Student: The McKinley–Feshbach formula corrects Coulomb scattering by a term linear in Zα. But the second Born integral for a 1/r potential diverges. Why should I believe in a finite correction?

Lecturer: We will derive it twice, once from the Born series and once from partial waves, which need no Born integral. Set ħ and the speed of light to 1. A particle of mass m, total energy E, momentum p and speed β = p/E obeys the Dirac equation in the potential V = −a/r of a fixed point nucleus. For an electron a = Zα, with Z the nuclear charge number and α the fine-structure constant. By charge conjugation a positron obeys the same equation with a = −Zα. For a scattering angle 0 < θ < π define

s = sin(θ/2), c = cos(θ/2), q = 2sp, η = a/β.

Here q is the momentum transfer. The Rutherford cross section per solid angle is

σ_R = f₀², with f₀ = 2aE/q² = η/(2s²p). (1)

Let R be the cross section per solid angle, averaged over the initial spin and summed over the final one, divided by σ_R. The claim is that, at fixed β and θ,

R = 1 − β²s² + πaβ s(1 − s) + O(a²). (2)

FIRST ROUTE: THE BORN SERIES

Student: Begin by making the integral exist.

Lecturer: Replace V by −a e^(−μr)/r with μ > 0, whose Fourier transform is −4πa/(k² + μ²). We find the cross section through order a³ and then let μ → 0. The free Hamiltonian at momentum k is h(k) = γ⁰(γ·k + m), where γ⁰ and the three-vector γ are the Dirac matrices, and h(k)² = k² + m². The incoming and outgoing momenta are vectors p₁ and p₂ of length p, and their spinors satisfy h(pᵢ)uᵢ = Euᵢ and uᵢ†uᵢ = 1.

With flux β and density of final states pE/(2π)³ per solid angle, the golden rule gives the cross section |M|², where M is −E/(2π) times the matrix element of V + V(E − h + i0)⁻¹V + … . The propagator equals −[E + h(k)]/D₀, and three denominators occur:

D₀ = k² − p² − i0, D₁ = |k − p₁|² + μ², D₂ = |k − p₂|² + μ².

Through second order,

M = 2aE u₂†u₁/(q² + μ²) + (a²E/π²) ∫ d³k u₂†[E + h(k)]u₁/(D₀D₁D₂). (3)

Student: That leaves a matrix under the integral sign.

Lecturer: It is linear in k, so two scalars suffice. Put b = (p₁ + p₂)/2, of length pc, and define

I = ∫ d³k/(D₀D₁D₂), Jb = ∫ d³k k/(D₀D₁D₂).

The vector integral points along b because it is unchanged by reflection in the scattering plane and by exchange of p₁ and p₂. Write A = u₂†u₁ and B = u₂†γ⁰u₁. The equations for the two spinors give u₂†γ⁰γ·b u₁ = EA − mB. Dropping μ² beside q² in the first term, (3) becomes

M = f₀A + (a²E/π²)[2EAI + (mB − EA)(I − J)]. (4)

Student: And the divergence sits in I.

Lecturer: Let us see in which part of it. Feynman's parameter formula gives

1/(D₁D₂) = ∫₀¹ dx/(|k − Q|² + Λ²)²,

with Q = xp₁ + (1 − x)p₂ and Λ² = μ² + x(1 − x)q², so that Q² + Λ² = p² + μ². Now pass to position space. The functions 1/(k² + μ²), 1/(k² + Λ²)² and 1/D₀ are the transforms of e^(−μr)/(4πr), e^(−Λr)/(8πΛ) and e^(ipr)/(4πr). By Parseval's theorem the k integral at fixed x is

(π²/Λ) ∫₀^∞ dr e^((ip − Λ)r) sin(Qr)/Q = π²/{Λ[(Λ − ip)² + Q²]},

where Q now means the length of the vector. Therefore

I = π² ∫₀¹ dx/[Λ(μ² − 2ipΛ)].

The real part is positive and bounded:

Re I = π²μ² ∫₀¹ dx/[Λ(μ⁴ + 4p²Λ²)] ≤ (π²μ²/4p²) ∫₀¹ dx/Λ³ = π²μ/[p²(q² + 4μ²)].

It vanishes with μ. The imaginary part is 2π²p ∫₀¹ dx/(μ⁴ + 4p²Λ²). Since Λ ≥ μ, the first term of that denominator is at most μ²/(4p²) times the second. The remaining integral of 1/Λ² approaches (4/q²) ln(q/μ), half coming from each end. Up to terms that vanish with μ,

I = 2iπ² ln(q/μ)/(pq²). (5)

Student: So the divergence is imaginary. You still owe me J.

Lecturer: It reduces to I and two simpler integrals through the identity

k·b = p² + μ²/2 + D₀/2 − (D₁ + D₂)/4.

Divide by D₀D₁D₂ and integrate:

p²c²J = (p² + μ²/2)I + (K − L)/2, (6)

where K = ∫ d³k/(D₁D₂) and L = ∫ d³k/(D₀D₁), which is unchanged if D₂ replaces D₁. The same position-space transforms give

K = 2π² ∫₀^∞ dr e^(−2μr) sin(qr)/(qr) = (2π²/q) arctan(q/2μ),

L = 2π² ∫₀^∞ dr e^((ip − μ)r) sin(pr)/(pr) = (π²/p)[arctan(2p/μ) + (i/2) ln(1 + 4p²/μ²)].

For small μ these become K = π³/(2sp) and L = π³/(2p) + (iπ²/p) ln(2p/μ), and μ²I tends to zero. Equation (6) then reads p²c²(I − J) = −p²s²I + (L − K)/2. The two logarithms of μ cancel, leaving

I − J = −π²W/(4p³c²), with W = π(1 − s)/s + 2i ln s. (7)

Student: They cancel there, but (4) also contains I by itself. Your amplitude is still infinite.

Lecturer: Insert (5) and (7) in (4):

M = f₀A[1 + 2iη ln(q/μ)] − a²E(mB − EA)W/(4p³c²). (8)

The square bracket is the beginning of a phase factor, and its squared modulus has no term of first order in η. So the logarithm drops out of the cross section at order a³.

For the spin average, written ⟨…⟩, use the projectors Πᵢ = [E + h(pᵢ)]/(2E):

⟨|A|²⟩ = ½ tr(Π₂Π₁) = (E² + m² + p² cos θ)/(2E²) = 1 − β²s²,

⟨A*B⟩ = ½ tr(Π₂γ⁰Π₁) = m/E.

Hence ⟨A*(mB − EA)⟩ = −Eβ²c². This is real, so the interference picks out Re W, and through order a³

⟨|M|²⟩ = f₀²(1 − β²s²) + f₀a² Re W/(2p).

Divide by f₀² and use (1). The last term becomes aβs² Re W = πaβ s(1 − s), which proves (2).

SECOND ROUTE: PARTIAL WAVES

Student: You changed the potential and then discarded an infinite phase. I want to see it done with μ = 0 from the start.

Lecturer: Then we solve the Dirac equation in the Coulomb field itself. For total angular momentum j = n − 1/2, with n = 1, 2, …, there are two channels: κ = −n with orbital number ℓ = n − 1, and κ = n with ℓ = n. Write the upper and lower components as G/r and iF/r times the spinor spherical harmonics of κ and −κ. With primes for d/dr, the radial equations are

G′ = −κG/r + (E + m + a/r)F,

F′ = κF/r − (E − m + a/r)G.

Separate outgoing and incoming waves by putting G = √(E + m) (w₊ + w₋) and F = i√(E − m) (w₊ − w₋). With ξ = am/p, so that η² − ξ² = a², we get

w₊′ = i(p + η/r)w₊ − (κ − iξ)w₋/r,

w₋′ = −i(p + η/r)w₋ − (κ + iξ)w₊/r. (9)

Near the origin a power r^ρ solves these if ρ² + η² = κ² + ξ², that is, if ρ² = n² − a². We take |a| < 1 and the positive root, since the negative root makes the potential-energy integral diverge at r = 0.

Student: A power law at the origin does not give a phase shift at infinity.

Lecturer: Kummer's function connects the two. Let z = −2ipr and λ = ρ − iη, and abbreviate ₁F₁(λ; 2ρ + 1; z) by Φ(λ). The regular solution is

w₊ = −(κ − iξ) r^ρ e^(ipr) Φ(λ),

w₋ = λ r^ρ e^(ipr) Φ(λ + 1).

Substitution turns the two equations (9) into the contiguous relations

(z d/dz + λ)Φ(λ) = λΦ(λ + 1),

(z d/dz + 2ρ − λ − z)Φ(λ + 1) = (2ρ − λ)Φ(λ).

At large r, with principal values of the powers,

Φ(λ)/Γ(2ρ + 1) → (−z)^(−λ)/Γ(2ρ + 1 − λ) + e^z z^(λ − 2ρ − 1)/Γ(λ).

The first term dominates in w₊ and the second in w₋, each by one power of r. With φ = pr + η ln(2pr),

w₊/w₋ → −(κ − iξ) e^(−iπρ) e^(2iφ) Γ(ρ − iη)/Γ(ρ + 1 + iη).

Define the phase shift δ by G ∝ sin(φ − ℓπ/2 + δ), and put S(κ) = e^(2iδ). The same ratio is then −(−1)^ℓ S(κ) e^(2iφ), and comparison gives

S(±n) = (n ∓ iξ)Cₙ, with Cₙ = e^(iπ(n − ρ)) Γ(ρ − iη)/Γ(ρ + 1 + iη). (10)

Student: There is a logarithm again, inside φ.

Lecturer: It is the same in every channel, so it multiplies the whole scattered wave by one phase. Now assemble the amplitudes. The helicity states of given j are the sum and difference of the two channels. In the helicity partial-wave expansion, the amplitudes for keeping and for flipping the helicity are therefore Σ n[S(−n) ± S(n)]d±/(2ip). Up to a sign convention, the Wigner rotation functions are d₊ = (Pₙ₋₁ + Pₙ)/(2c) and d₋ = (Pₙ₋₁ − Pₙ)/(2s), with Legendre polynomials of cos θ. Using (10),

f_keep = [1/(2ipc)] Σ n²Cₙ(Pₙ₋₁ + Pₙ),

f_flip = [ξ/(2sp)] Σ nCₙ(Pₙ₋₁ − Pₙ), (11)

with sums over n ≥ 1. Parity makes the cross section the same for both initial helicities, so R = (|f_keep|² + |f_flip|²)/f₀².

Student: The coefficients n²Cₙ grow with n. That first series does not converge.

Lecturer: We define the sums as Abel limits: insert tⁿ and let t rise to 1. For θ > 0 this also sends the unscattered wave to zero, which is why S appears in place of S − 1.

Split Cₙ into Cₙ⁰ = Γ(n − iη)/Γ(n + 1 + iη), its value at ρ = n, and a remainder. The first part can be summed without expanding in η. Put ν = iη and y = s², so that cos θ = 1 − 2y. Rodrigues' formula and integration by parts give

∫₀¹ y^ν P_ℓ(1 − 2y) dy = Γ(1 + ν)Γ(ℓ − ν)/[Γ(−ν)Γ(ℓ + 2 + ν)].

These integrals fix the Legendre series of y^ν. With g_ℓ = (2ℓ + 1)Γ(ℓ − ν)/Γ(ℓ + 2 + ν), and summing over ℓ ≥ 0,

Σ g_ℓP_ℓ = −e^(iχ)/ν, where e^(iχ) = y^ν Γ(1 − ν)/Γ(1 + ν). (12)

The angle χ is real because ν is imaginary.

Now collect the coefficient of P_ℓ in each sum of (11), with Cₙ⁰ for Cₙ. In the flip sum it is −νg_ℓ, so that sum equals e^(iχ). In the keep sum it is [ℓ(ℓ + 1) − ν]g_ℓ. By Legendre's equation, the factor ℓ(ℓ + 1) amounts to applying −(d/dy) y(1 − y) (d/dy) to (12). This operator, minus ν, turns y^ν into −ν²y^ν(1 − y)/y, so the keep sum equals iη(c²/s²)e^(iχ). Thus

f_keep⁰ = f₀c e^(iχ), f_flip⁰ = f₀(m/E)s e^(iχ). (13)

Their squared moduli add to f₀²[c² + (1 − β²)s²] = f₀²(1 − β²s²).

Student: That holds for any η and has no correction in it. So the whole effect must come from ρ differing from n.

Lecturer: Yes. Since ρ = n − a²/(2n) + O(a⁴), the remainder already carries a factor a², and to that order we may set η = 0 in it. Then Cₙ = e^(iπ(n − ρ))/ρ, and

Cₙ − Cₙ⁰ = [a²/(2n²)](iπ + 1/n) + O(a³).

The flip amplitude has the further factor ξ, so it changes at order a³. For the keep amplitude we need two sums. The generating function of the Legendre polynomials gives

Σ tⁿ(Pₙ₋₁ + Pₙ) = (1 + t)/√(1 − 2t cos θ + t²) − 1.

At t = 1 this is (1 − s)/s. Dividing it by t and integrating from 0 to 1 gives Σ (Pₙ₋₁ + Pₙ)/n = −2 ln s. The keep amplitude therefore changes by

Δ = [a²/(4cp)][π(1 − s)/s + 2i ln s]. (14)

Because e^(iχ) = 1 + O(a), the cross section gains 2f₀c Re Δ at order a³. Divided by f₀², that is πaβ s(1 − s), and we have (2) again. On this route the factor π comes from the phase π(n − ρ) in (10).

Student: Two cross sections can agree while the amplitudes differ. Do yours?

Lecturer: Evaluate (8) between helicity states. In the Dirac representation such a spinor has upper and lower parts √[(E + m)/2E] and ±√[(E − m)/2E] times one two-component spinor. The two-component overlaps are c for kept helicity and s for flipped helicity. So A = c and B = (m/E)c in the first case, while A = (m/E)s and B = s in the second.

For the flip, mB − EA vanishes, and so does the W term. For kept helicity, mB − EA = −Eβ²c, and the W term is a²W/(4cp). That is (14), in its imaginary part as well as its real part. Finally, the phase 2η ln(q/μ) in (8) and the phase χ in (13) both equal 2η ln s plus a constant. Through order a² the amplitudes agree up to a phase independent of angle.

A NUMERICAL CASE

Student: How much does it matter? Take electrons of kinetic energy 1 MeV, scattered through 60° in an aluminium wiring layer.

Lecturer: We model the event as scattering by one bare, fixed point nucleus with Z = 13, and the numbers belong to that model. With m = 0.511 MeV we have E = 1.511 MeV, p = 1.422 MeV and β = 0.941. Then Zα = 0.0949, |η| = 0.101, and (1) gives σ_R = 7.83 × 10⁻²⁴ cm²/sr.

The first Born value of R is 1 − β²s² = 0.779. The correction has magnitude 0.070, which is 9.0 percent of that value. At this angle s = 1/2, where s(1 − s) has its maximum. Equation (2) gives

electrons: R = 0.849, cross section 6.64 × 10⁻²⁴ cm²/sr;

positrons: R = 0.708, cross section 5.55 × 10⁻²⁴ cm²/sr.

The attracted particle is scattered more strongly than the repelled one, a difference that the first Born term, being even in a, cannot contain.

Student: You have not told me how large the O(a²) is.

Lecturer: The second route supplies it. Keep Cₙ − Cₙ⁰ unexpanded in (11), sum it numerically, and add (13). For the summation use the smooth weight exp[−(n/N)⁴] in place of tⁿ, with N = 16; raising N to 18 changes the electron value of R by less than 0.0001. The results are R = 0.861 for electrons and R = 0.719 for positrons. They exceed (2) by 0.013 and 0.011. Both remainders are below 2a² = 0.018, and both are less than a quarter of the correction we derived.

The ratio R from (2) is plotted against θ for Z = 13 and kinetic energy 1 MeV, with electrons above and positrons below the first Born value 1 − β²s². The two curves lie farthest apart at s = 1/2 and meet in the forward and backward directions, where s(1 − s) vanishes. The two points are the partial-wave results at 60°, each slightly above its curve.

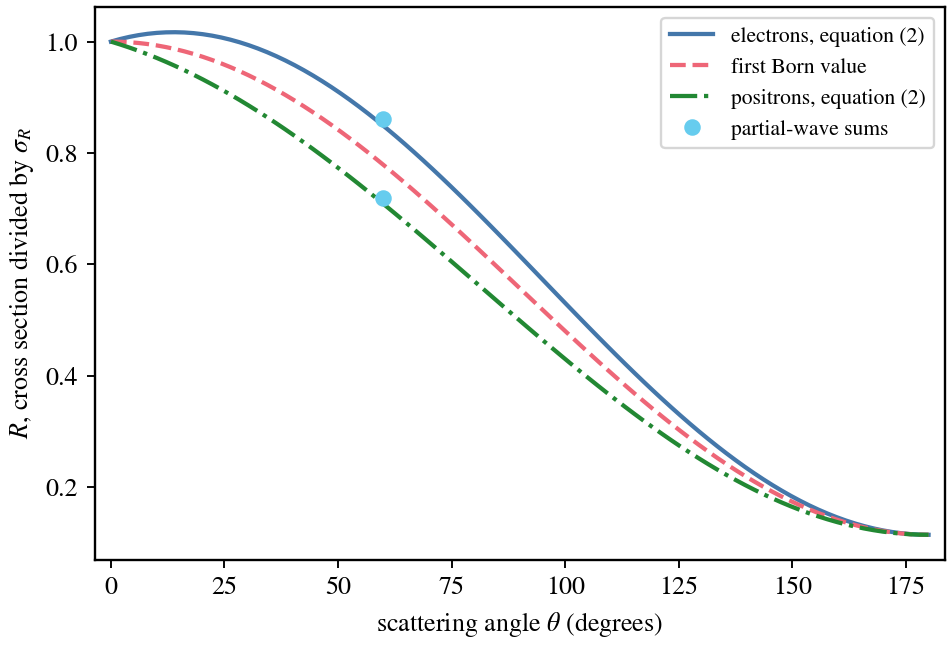

WHAT EACH ROUTE ASSUMES

Student: Then list the premises. If the routes share one, their agreement cannot test it.

Lecturer: They share the one-particle Dirac equation in the prescribed field of a single point charge. That model contains no recoil, nuclear size or nuclear moment, no atomic electrons, no second scattering centre, no emitted photons and no radiative loops. Both routes take an unpolarised beam and leave the final spin unobserved. Both expand in a at fixed β and fixed θ > 0, and this expands in η as well, so the premises for truncating are Zα ≪ 1 and Zα/β ≪ 1.

Student: And what is peculiar to the first?

Lecturer: It uses plane waves and an exponentially screened potential, and it prescribes an order of limits. At fixed a, the term 2η ln(q/μ) in (8) grows without bound as μ → 0. We therefore expand the cross section in a first and remove μ from each coefficient afterwards. The route assumes that these limits are the coefficients of the Coulomb cross section. We proved them finite through order a³; on this route, their finiteness at higher orders is a premise.

Student: And the second?

Lecturer: It needs no screening, but it needs |a| < 1 and the boundary condition that selects r^ρ with positive ρ. It defines scattering relative to waves with the logarithmic phase φ. It takes the partial-wave series as Abel limits away from the forward direction, and it assumes that the remainder Cₙ − Cₙ⁰ may be expanded in a term by term under the sum. Equations (10), (11) and (13) were obtained without taking η small; that premise entered with (14).

Neither route uses the other's limiting procedure. Their agreement shows that, through order a³ in the cross section, removing the exponential screening at the end gives the same answer as leaving it out from the start: R = 1 − β²s² ± πZαβ s(1 − s), with the upper sign for electrons and the lower sign for positrons.